# Reading a missing term from a drifting coefficient

A static charge disturbance of wave vector $Q$ in an insulator is weakened by the electrons to a fraction $1/\epsilon(Q)$ of its bare strength. A widely used model describes this fraction with one adjustable number, $\alpha$. Suppose $\alpha$ is fitted separately at every wave vector. If the model had the right shape, the answers would all agree. When they don't, the way they drift can reveal a coefficient that was never fitted.

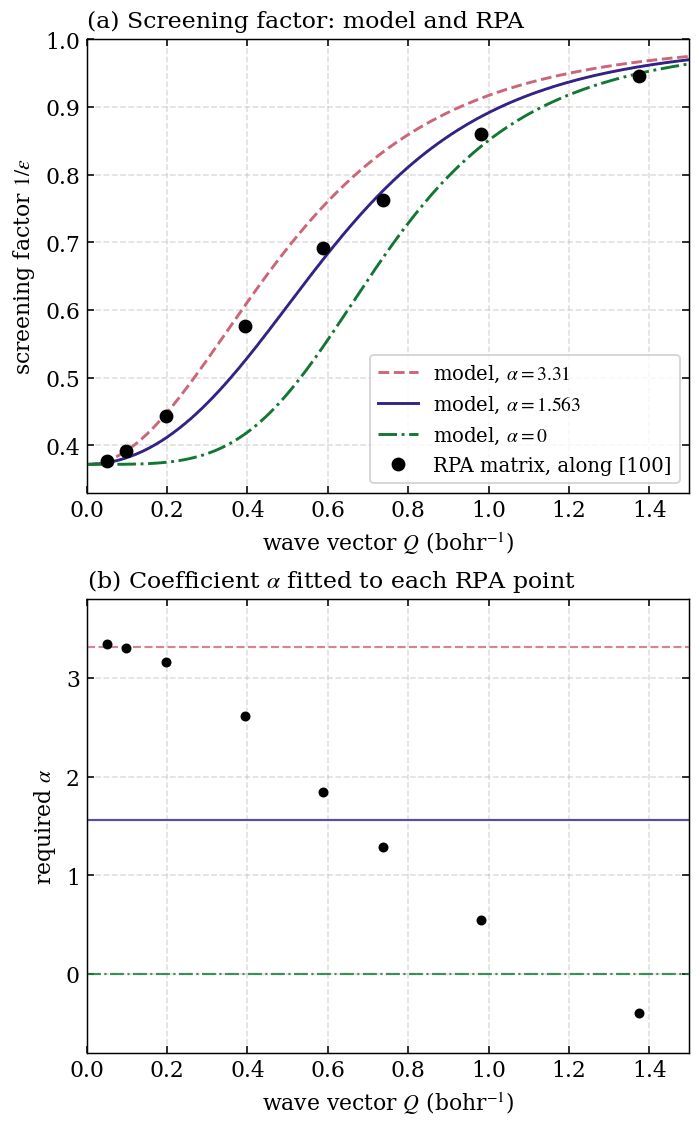

The black points come from a random-phase-approximation (RPA) calculation for a model crystal: a simple cubic lattice with a cosine potential and two electrons per cell. They are diagonal elements of the inverse dielectric matrix along [100]. The curves follow

$$\frac1\epsilon=\frac{D}{1+D},\qquad D=\frac{1}{\epsilon_\infty-1}+\alpha\frac{Q^2}{k_{TF}^2}+CQ^4 .$$

Here $\epsilon_\infty=2.69$ is the long-wavelength dielectric constant. The electron density fixes the other two constants, the squared Thomas–Fermi wave vector $k_{TF}^2=0.620\ \text{bohr}^{-2}$ and $C=5.09\ \text{bohr}^4$. The value of $C$ is chosen so that $D$ is right at large $Q$, where the electrons respond almost as if free.

## From drift to coefficient

In panel (a), find the two neighbouring points between which the RPA data pass from above the solid curve to below it. The same pair straddles the solid line in panel (b), where each point shows the $\alpha$ that would make the model exact at that $Q$.

Now follow panel (b) towards $Q=0$. The points level off, as they should if the required coefficient begins as

$$\alpha(Q)\approx\alpha_0-sQ^2 .$$

The plateau gives $\alpha_0$. For $s$, take the drop from the plateau to the fourth point, at $Q\approx0.39\ \text{bohr}^{-1}$. It is about 0.75, so

$$s\approx\frac{0.75}{0.39^2}\approx4.9\ \text{bohr}^2 .$$

The third point offers a check: at $Q\approx0.2\ \text{bohr}^{-1}$ the drop should be about 0.2, and it is.

Put this $\alpha(Q)$ back into $D$. The part $-sQ^2$ is multiplied by $Q^2/k_{TF}^2$ and becomes a quartic term. The effective coefficient of $Q^4$ at small $Q$ is therefore

$$C_{\text{eff}}=C-\frac{s}{k_{TF}^2}\approx5.1-\frac{4.9}{0.620}\approx-2.8\ \text{bohr}^4 .$$

This is the hidden parameter, and its sign is the surprise. Along [100], the quartic term that describes small wave vectors is negative, although the density demands a positive one at large $Q$. The model uses the large-$Q$ value everywhere, and a constant $\alpha$ cannot repair that.

The result belongs to this direction. At $Q=0.098\ \text{bohr}^{-1}$, the [110] and [111] data would require $\alpha\approx1.6$ and $1.0$, far below the plateau seen here.

## Where the expansion must fail

A negative quartic term cannot persist. It would eventually make $D=1/(\epsilon-1)$ negative, whereas static RPA screening in this crystal keeps $\epsilon$ above 1. The fall of $\alpha(Q)$ must therefore become slower than $sQ^2$.

Test this at the seventh point, near $Q=0.98\ \text{bohr}^{-1}$. The small-$Q$ law predicts a drop of $4.9\times0.98^2\approx4.7$, which would put the point below the bottom edge of panel (b). Compare that with where it lies. The difference shows the quartic term on its way back from its small-$Q$ value towards the one set by the density.

The procedure carries over to other one-parameter models. Solve for the parameter at each data point and plot the answers. A level stretch gives the parameter itself; the first bend away from it gives the correction to the next term.